**On the reaction and its standard state.** Write p = m/2. Then

B + p SiO₂ = BOₘ + p Si.

ΔG⁰ is counted per mole of B, with pure solid B and pure solid Si as reference states. Both oxides are taken as separate pure phases, so their activities are 1. At fixed temperature and pressure the Gibbs energy changes with the extent ξ as

dG/dξ = ΔG⁰ + RT ln(a_Si^p / a_B).

Forward reaction requires dG/dξ < 0, hence

a_B > a_Si^p exp(ΔG⁰/RT).

For Al forming AlO₁.₅, m = 3/2 and p = 3/4.

**On the word "threshold".** In a film free of silicon the right-hand side is zero, and any Al present can start the reaction. The released silicon then builds the threshold. To follow it, take a closed, well-mixed film on excess SiO₂, with no silicide and no loss of silicon. Let y_B and y_Si be moles of solute per mole of Cu, with a_B = γ_B y_B and a_Si = γ_Si y_Si at constant γ. The initial values are y₀ and s₀, and u is the fraction of B consumed:

y_B = y₀(1 − u), y_Si = s₀ + p y₀u.

**On dimensional analysis.** Amounts enter as ratios and energies as ΔG⁰/RT, so film thickness drops out. Define

θ = exp(ΔG⁰/RT)/(γ_B y₀), S = pγ_Si y₀, σ = s₀/(p y₀), Λ = θS^p.

While no solid silicon forms, equilibrium reads

1 − u = Λ(u + σ)^p.

At given p, two groups remain: Λ and σ. The left side falls with u and the right side rises. If Λσ^p < 1, there is therefore one root between 0 and 1. It lies below 1 for every Λ > 0, so the reaction stops before B is used up.

**On small Λ (σ = 0).** Put r = 1 − u, so r = Λ(1 − r)^p. Inserting r ≈ Λ on the right gives

r = Λ − pΛ² + O(Λ³).

The correction is negative because unreacted B has released no silicon.

**On large Λ (σ = 0).** Now u = Λ^(−1/p)(1 − u)^(1/p). With ε = Λ^(−1/p),

u = ε − ε²/p + O(ε³).

**On the crossover in Λ.** Setting u = 1/2 gives Λ = 2^(p−1). Solved for the reaction energy, this is

ΔG⁰(half) = RT ln[2^(p−1) γ_B y₀ / S^p].

**On the initial solute content.** At σ = 0, Λ = C y₀^(p−1), with C = exp(ΔG⁰/RT)(pγ_Si)^p/γ_B. For p = 3/4, Λ varies as y₀^(−1/4): a richer film consumes a larger fraction of its Al. At small Λ the Al left, y₀r ≈ C y₀^(3/4), nevertheless grows. Half consumption lies at y₀ = 2C⁴.

**On silicon already in the film.** Let u₀ be the root at σ = 0. Differentiating the equilibrium condition gives, for σ ≪ u₀,

u ≈ u₀ − σ p(1 − u₀)/[u₀ + p(1 − u₀)].

For large σ, hold τ = Λσ^p < 1 fixed. Expanding (1 + u/σ)^p gives

u = 1 − τ − pτ(1 − τ)/σ + O(1/σ²).

Here the initial silicon sets the threshold, and τ = 1 marks the start of reaction. The regimes cross at σ = u, where initial and released silicon are equal. For Λ ≪ 1 this is σ ≈ 1.

**On solid silicon.** Once solid Si is present, a_Si = 1 and the threshold stops rising. The fraction left is then 1 − u = θ. For σ = 0 and θ < 1 this state begins at S = 1/(1 − θ). Far below it, the fraction left is θS^p(1 − pθS^p) to second order in θS^p; above it, the fraction stays at θ for fixed θ.

**On numbers for Al in Cu at 700 K.** The model film has y₀ = 0.01 and s₀ = 0. Assumed parameters are ΔG⁰ = −140 kJ/mol, γ_B = 10⁻⁴ and γ_Si = 0.01. They give S = 7.50 × 10⁻⁵, below 1, so no solid silicon forms. With Λ = 2.88 × 10⁻⁸, the fraction of Al left is 2.88 × 10⁻⁸. Even at a_Si = 1 the threshold would be y_B = 3.57 × 10⁻⁷, below y₀.

Half consumption lies at ΔG⁰ = −40.0 kJ/mol. Two further assumed energies, with the other parameters unchanged, show the two sides:

- ΔG⁰ = −50 kJ/mol: Λ = 0.150. The fraction left is 0.134 from the root and 0.133 from the two-term formula. Half consumption in solute content lies at y₀ = 1.01 × 10⁻⁵.
- ΔG⁰ = −20 kJ/mol: Λ = 25.9. The fraction consumed is 0.0128 from the root and 0.0128 from the two-term formula.

In this model, self-limitation by released silicon leaves most of the Al unreacted at the weakest of the three driving forces, and almost none at the strongest.

The fraction of Al consumed climbs smoothly from near zero to near one as −ΔG⁰ grows, and the curve for the richer film lies to the left, so that it needs less driving force for the same fraction. Plotted is the root u at 700 K for y₀ = 0.01 and y₀ = 1 × 10⁻⁴, with s₀ = 0, γ_B = 10⁻⁴ and γ_Si = 0.01 held fixed. The vertical line marks half consumption for the richer film, at −ΔG⁰ = 40.0 kJ/mol.

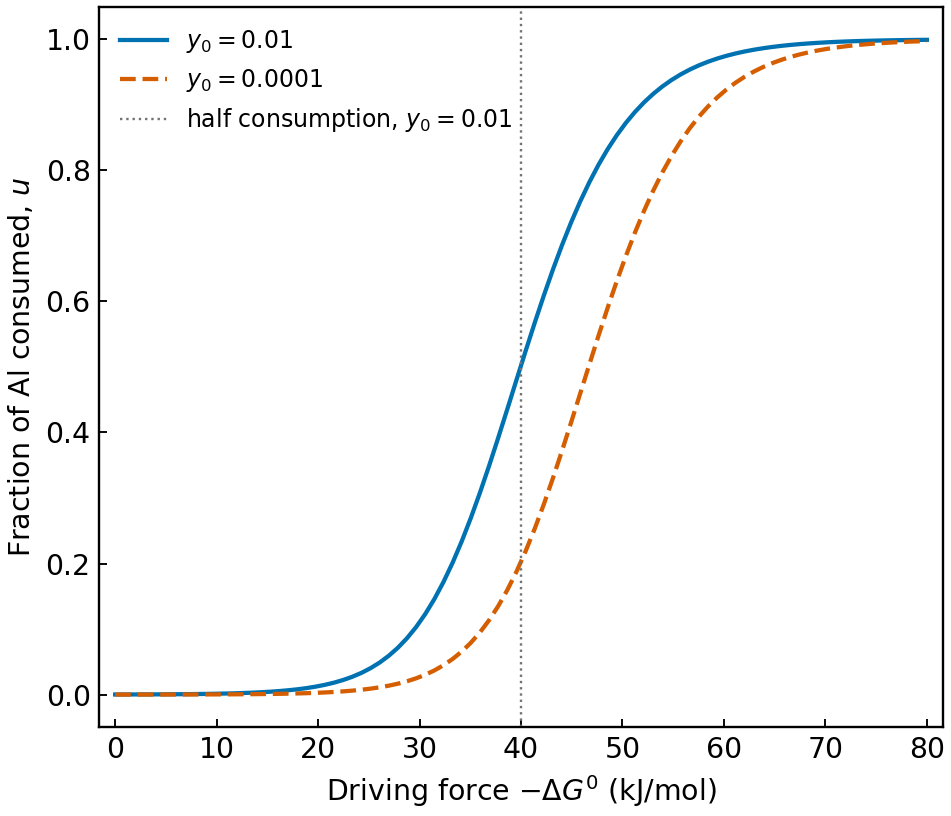

